Sudden polarisation of zwitterionic states: limits and scaling

1. Statement

Two electrons occupy two orbitals a and b, one on each half of a molecule twisted by an angle θ about a double bond. The planar form has θ = 0, and φ = θ − π/2 is the departure from the perpendicular form. Four energies enter: the hopping energy t = t₀ cos θ, the cost U of placing both electrons in one orbital, the exchange integral K > 0, and the bias δ = eRF. Here e is the elementary charge, R the distance between the orbital centres, and F the component of the local electric field from a to b. The combination Δ = U − 2·K is taken to be positive.

The three singlet states are called S₀, Z₁ and Z₂ in order of rising energy. The dipole moment of Z₁ along the direction from a to b is μ, and p = μ/(eR) is its polarisation. Exchanging a and b shows that p is odd in δ, so δ > 0 is taken unless a sign is shown. SI units are used.

(a) Dipole. For K ≪ U and δ ≪ U, at any value of t,

p ≈ p₀ = δ/√(δ² + g²),  g = K + 2t²/U.  (1)

For δ < Δ the polarisation is bounded by

p₀(Δ − δ)²/(UΔ) ≤ p ≤ p₀.  (2)

(b) Gap. The energy g approximates half the zero-field gap between the zwitterionic states Z₁ and Z₂ when 4|t| ≪ U. Equation (1) does not need this condition.

(c) Twist window. With W = 2t₀²/U, g = K + W sin²φ. For K < δ < K + W, p₀ exceeds 1/√2 in the window |φ| < φc, where

sin²φc = (δ − K)/W.  (3)

Nearly complete charge separation requires g ≪ δ, and therefore δ ≫ K at any twist. The window is narrow when δ − K ≪ W.

(d) Solvent. A dielectric that follows the dipole supplies a bias λp, with a reaction energy λ defined in section 7. For K ≪ U and λ ≪ U, Z₁ polarises without an applied field wherever g < λ. For K < λ < K + W this happens in the window |φ| < φs, with

p ≈ ±√(1 − g²/λ²),  sin²φs = (λ − K)/W.  (4)

2. Model and dimensional analysis

The orbitals are real and orthonormal, with energies −δ/2 for a and +δ/2 for b and an off-diagonal element −t. In charge-cloud notation the repulsion integrals are J = (aa|aa) = (bb|bb), J′ = (aa|bb) and K = (ab|ab), with U = J − J′. The integrals (aa|ab) and (bb|ab) are set to zero, and U, K and R are independent of θ. Each half carries a core charge +e, and the position operator is diagonal in a and b.

The covalent singlet D has one electron in each orbital and no dipole. The ionic configurations a² and b² have dipoles +eR and −eR and energies J − δ and J + δ. They couple to each other through K, and each couples to D through −√2 t. Form Z± = (a² ± b²)/√2 and measure energies from that of D, which is J′ + K. In the basis (D, Z₊, Z₋) the Hamiltonian H has the rows

( 0, −2t, 0 )
( −2t, U, −δ )
( 0, −δ, Δ ).  (5)

The dipole operator is −eR ∂H/∂δ. If E is the energy of Z₁, the Hellmann–Feynman theorem gives p = −∂E/∂δ.

Multiplying all four energies by one factor leaves the eigenvectors unchanged. Hence μ is eR times a function of three ratios, t/U, K/U and δ/U, and (1) reduces these to the single ratio δ/g. At fixed U, p₀ is unchanged when K and δ are multiplied by σ and t by √σ. Since |t| = t₀|sin φ|, the sine of any angular width of p₀ scales as the square root of the small energies.

3. Proof of the dipole formula

Let t and δ be nonzero. Deleting the row and column of Z₊ leaves a diagonal matrix with entries 0 and Δ, so Cauchy's interlacing theorem puts the middle eigenvalue between them. The secular determinant is

det(H − E) = −E[(U − E)(Δ − E) − δ²] − 4t²(Δ − E).

It vanishes at neither end, so 0 < E < Δ. With the field-induced lowering x = Δ − E, the secular equation becomes

x(x + 2G) = δ²,  G = K + 2t²/E.  (6)

Its positive root satisfies x + G = √(δ² + G²), so x < δ. Differentiate (6), using p = dx/dδ and dG/dx = 2t²/E²:

p = δ/(x + G + 2t²x/E²) = δ/[√(δ² + G²) + 2t²x/E²].  (7)

No expansion has been made. For t = 0 and δ < Δ, the ionic block of (5) gives the same equations with G = K.

Write w = 2t²/U and s = √(δ² + g²). Since E < U, G is at least g. The denominator of (7) is then at least s, which proves the upper bound in (2).

For the lower bound, G ≤ gU/E makes the square root at most sU/E, and w ≤ s makes the second term at most sxU/E². Their sum is sUΔ/E², and E > Δ − δ completes (2). The two bounds merge as K/U and δ/U tend to zero, whatever the value of t. This proves (1).

The leading correction follows from 1/E ≈ (1/U)[1 + (2·K + x₀)/U], with x₀ = s − g. Then G ≈ g + w(2·K + x₀)/U and 2t²x/E² ≈ wx₀/U, so

p ≈ p₀(1 − c),  c = (w/U)[g(2·K + x₀)/s² + x₀/s].  (8)

Because w ≤ g ≤ s, c is at most 2(K + x₀)/U.

4. Small and large hopping

At δ = 0, Z₁ is the pure state Z₋ with energy Δ. The other two levels are [U ± √(U² + 16t²)]/2. Half the gap between Z₁ and Z₂ is therefore

γ = K + [√(U² + 16t²) − U]/4.

Its limits are

γ = K + 2t²/U − 8t⁴/U³ + …  for 4|t| ≪ U,
γ = K + |t| − U/4 + U²/(32|t|) + …  for 4|t| ≫ U.

The first line proves (b), and the crossover lies at 4|t| = U.

The polarisability α = dμ/dF at zero field follows from (7) with x → 0:

α = e²R²/G₁,  G₁ = K + 2t²/Δ.  (9)

Thus G₁ stays quadratic in t where γ has become linear. In second-order perturbation theory the difference arises because Z₊ is shared between Z₂ and S₀, with weights [1 ± U/√(U² + 16t²)]/2. The state S₀ lies below Z₁ and enters the sum with the opposite sign.

5. Small and large bias

Linear regime, δ ≪ g. Expansion of (1) gives

p₀ = (δ/g)[1 − δ²/(2g²) + …].

Saturated regime, g ≪ δ ≪ U. Here p₀ = 1 − g²/(2δ²) + …, and c tends to w/U. The two leading losses of polarisation are

1 − p ≈ g²/(2δ²) + 2t²/U².

The first comes from admixture of the opposite ionic configuration b², the second from admixture of D. The linear and saturated regimes meet at δ = g, that is, at the field F = g/(eR).

Bias comparable to U and beyond. At t = 0 the lower ionic level is U − K − √(δ² + K²). It crosses D at δ = √(UΔ). Beyond this bias the polarised state is the ground state, and the middle state is D, with p = 0.

For t ≠ 0, write (6) as δ² = (Δ − E)(U − E + 4t²/E). Large δ forces E towards zero, so δ² = 4t²Δ/E + UΔ − 4t² + O(E). Solving for E and differentiating gives, for δ ≫ U and δ ≫ |t|,

p = (8t²Δ/δ³)[1 + 2(UΔ − 4t²)/δ² + …].

When g ≪ U, the polarisation of the middle state thus rises near δ = g, passes through a plateau, and falls near δ = √(UΔ).

6. Twist, exchange and repulsion

Under the conditions of (1), the twist enters through w = W sin²φ. The condition p₀ > 1/√2 is the same as g < δ, which gives (3). By the upper bound in (2), p cannot approach 1 unless g ≪ δ. This proves (c).

The maximum of p₀ lies at φ = 0 and equals p⊥ = δ/√(δ² + K²). Near it,

p₀ = p⊥[1 − (2wK + w²)/(2(δ² + K²)) + …].

The fall is quadratic in sin φ for w ≪ 2·K and quartic for 2·K ≪ w ≪ δ. In the wings, where w greatly exceeds both K and δ,

p₀ = (δ/w)(1 − K/w + …),

so the dipole decays as 1/sin²φ.

The half-maximum angle φh is defined by p₀ = p⊥/2, which requires g² = 3δ² + 4K². Hence

sin²φh = [√(3δ² + 4K²) − K]/W,  (10)

provided the right side does not exceed 1. The limits are

sin²φh = (K/W)[1 + 3δ²/(4K²) + …]  for δ ≪ K,
sin²φh = (√3 δ/W)[1 − K/(√3 δ) + …]  for δ ≫ K.

Below the crossover δ = K, the field sets the height of the peak and exchange sets its width. Above it the height saturates and the width grows as √δ. If K and δ shrink together, the width tends to zero while the height stays fixed: this is the sense in which the polarisation is sudden. The two limits do not commute at φ = 0, since K → 0 taken first gives p⊥ = 1 and δ → 0 taken first gives p⊥ = 0.

At fixed K and δ, sin φh is proportional to √U/t₀. The half-maximum points reach the planar form at U = 2t₀²/[√(3δ² + 4K²) − K]. In the limit U → 2·K, equation (9) gives for t ≠ 0

α = [e²R²Δ/(2t²)][1 − KΔ/(2t²) + …],

which vanishes linearly in Δ.

7. Polar solvent

Treat the molecule as a point dipole at the centre of a spherical cavity of radius r, in a continuum of relative permittivity ε. The whole dielectric response is taken to be classical, static as seen by the electrons, and in equilibrium with the mean dipole of Z₁. Onsager's reaction field then gives δ = δ₀ + λp, where δ₀ is the bias from any fixed local field and

λ = λ∞ · 2(ε − 1)/(2ε + 1),  λ∞ = e²R²/(4πε₀r³).  (11)

For ε near 1, λ/λ∞ = (2/3)(ε − 1)[1 − (2/3)(ε − 1) + …]. For large ε, λ/λ∞ = 1 − 3/(2ε) + …. Half the limiting value is reached at ε = 5/2.

The self-consistency condition is the stationarity condition of the free energy

A(δ) = E(δ) + (δ − δ₀)²/(2λ).

For K, λ and |δ₀| small compared with U, use E ≈ Δ + g − √(δ² + g²). With δ₀ = 0 the curvature of A at δ = 0 is 1/λ − 1/g, so the unpolarised state is unstable for g < λ. The nonzero solutions of δ = λp₀ satisfy √(δ² + g²) = λ, which proves (4). These two minima lie below A(0) by (λ − g)²/(2λ).

Deep in the window, |p| ≈ 1 − g²/(2λ²). Near its edge, with η = 1 − g/λ, |p| = √(2η)(1 − η/4 + …). The dipole therefore vanishes as the square root of φs − |φ| and is zero outside the window.

A small fixed bias rounds this edge. Inverting (1) gives δ = gp/√(1 − p²), so

δ₀ = (g − λ)p + gp³/2 + ….

For g > λ the linear response is p = δ₀/(g − λ), and at g = λ it gives way to p ≈ (2δ₀/λ)^(1/3).

The threshold can also be found in the full three-state model. For t ≠ 0, (7) shows that δ/p rises monotonically and without bound from G₁ as δ grows. Hence δ = λp has one positive solution when λ > G₁ and none otherwise. The window edge φs′ then obeys

sin²φs′ = (Δ/U) sin²φs.  (12)

8. Numbers for a model of twisted stilbene

Let a and b stand for one orbital on each C₆H₅CH half of stilbene. The assumed parameters are t₀ = 2 eV, U = 4 eV, K = 0.02 eV and R = 0.2 nm, and all results below belong to this model. They give W = 2 eV and a limiting dipole eR = 9.61 D, where D now denotes the debye.

At perpendicular twist the crossover δ = K lies at F = 0.100 V/nm, and the crossing with the covalent state at 19.9 V/nm. The weak-field half-width is φh = 5.74°. By (9), the polarisability of the perpendicular form is 102 times that of the planar form.

First represent the solvent by a frozen local field, assumed to be F = 0.5 V/nm, so that δ = 0.100 eV. In the table p₀ comes from (1), while p and μ come from (7) with the middle eigenvalue of (5).

θ | g (eV) | γ (eV) | p₀ | p | μ (D)
90° | 0.0200 | 0.0200 | 0.981 | 0.981 | 9.42
85° | 0.0352 | 0.0351 | 0.943 | 0.940 | 9.03
80° | 0.0803 | 0.0786 | 0.780 | 0.770 | 7.40
70° | 0.254 | 0.232 | 0.366 | 0.361 | 3.46
60° | 0.520 | 0.434 | 0.189 | 0.186 | 1.79
0° | 2.02 | 1.26 | 0.0494 | 0.0489 | 0.470

Equations (3) and (10) give φc = 11.5° and φh = 16.3°. The bound (2) guarantees p/p₀ ≥ 0.941 at every angle. At θ = 80° the shortfall 1 − p/p₀ is 1.23 percent, and (8) predicts 1.21 percent. In the planar form g exceeds γ by 61 percent, yet the shortfall is 1.1 percent, in line with (b).

The approximation p₀ of (1) is compared with the full polarisation p of (7) as a function of θ, for frozen fields of 0.05, 0.5 and 2 V/nm and with t₀, U, K and R as above. The two coincide at perpendicular twist, and elsewhere p lies slightly below p₀, most visibly in the strongest field. In the weakest field, where δ = K/2, the peak is narrow and reaches only 0.45; in the other two, where δ is well above K, its height has nearly saturated and a larger field mainly widens it.

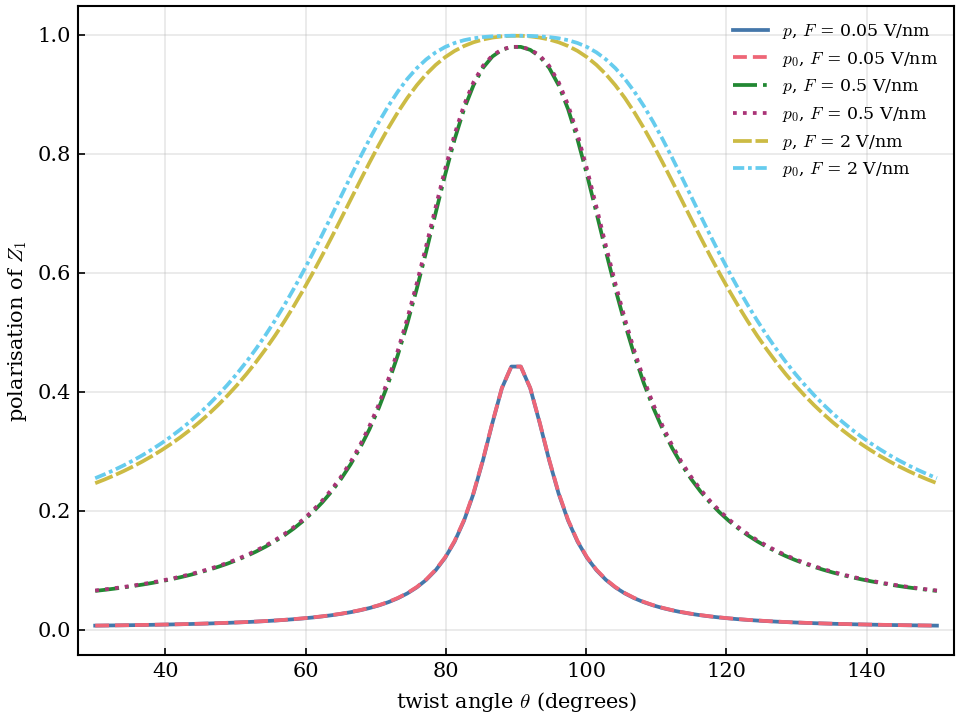

Now let the solvent equilibrate, with δ₀ = 0, an assumed cavity radius r = 0.5 nm and three assumed permittivities. Equation (11) gives λ∞ = 0.461 eV. The last two columns refer to perpendicular twist.

ε | λ (eV) | φs | φs′ | magnitude of p | depth of minima (eV)
2 | 0.184 | 16.7° | 16.6° | 0.994 | 0.0732
5 | 0.335 | 23.4° | 23.3° | 0.998 | 0.148
40 | 0.444 | 27.4° | 27.3° | 0.999 | 0.202

For ε = 40 and θ = 70°, equation (4) gives a polarisation of magnitude 0.820, and solving δ = λp with (6) and (7) gives 0.769.

The dipole of the perpendicular form falls short of eR by 0.59 percent in the least polar of the three solvents, and by less in the other two. Raising ε deepens the minima and widens the window, whose half-width φs tends to 28.0° as ε → ∞.